# Charge, voltage and energy in a magnetic memory write

A current pulse can reverse a magnetic memory bit once its current $I$ exceeds a threshold $I_c$. The black curve collects pulses with the same failure probability, $W=10^{-6}$, from a leading-order model of a single rigid moment with fixed resistance $R$. Each pulse has overdrive $i=I/I_c$, voltage $V=iI_cR$ and charge $Q$; $Q_\infty$ is the charge approached at large overdrive.

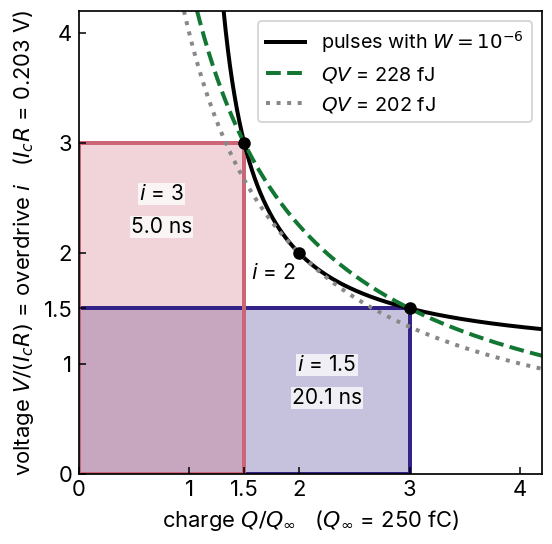

**1. Which shaded pulse dissipates more heat?**

Neither. Heat is $QV$, the area of the rectangle. Multiply the sides of each: both products are 4.5. One unit of area is $250\ \text{fC}\times0.203\ \text{V}\approx51$ fJ, so each write costs about 228 fJ, although one lasts four times as long.

**2. Where is the cheapest pulse?**

Along the green dashed curve the area stays constant. Between its two crossings with the black curve, black runs below green, so those pulses cost less. Shrink the constant-area curve until it only touches black: that is the grey dotted one. The height of the contact point is the best overdrive. A fuller statistical treatment lowers it slightly, to 1.82.

**3. Which other pulse costs as much as one at $i=4$?**

Only the current above threshold amplifies the tilt of the moment, so the pulse length scales as $1/(i-1)$. With $q=Q/Q_\infty$, this gives $q=i/(i-1)$, or

$$(q-1)(i-1)=1.$$

Swapping $q$ and $i$ changes nothing. Read the black curve's charge at height 4, then use that number as the overdrive: the rectangle is turned on its side, with its area intact.

**4. What if a supply fixed at $3I_cR$ feeds the bit, and a series element absorbs the surplus voltage?**

Every rectangle of energy drawn now has height 3, so only its width matters. The pulse at the grey contact point draws 6 units, while the pink one still draws 4.5. The best choice becomes the highest overdrive the supply allows.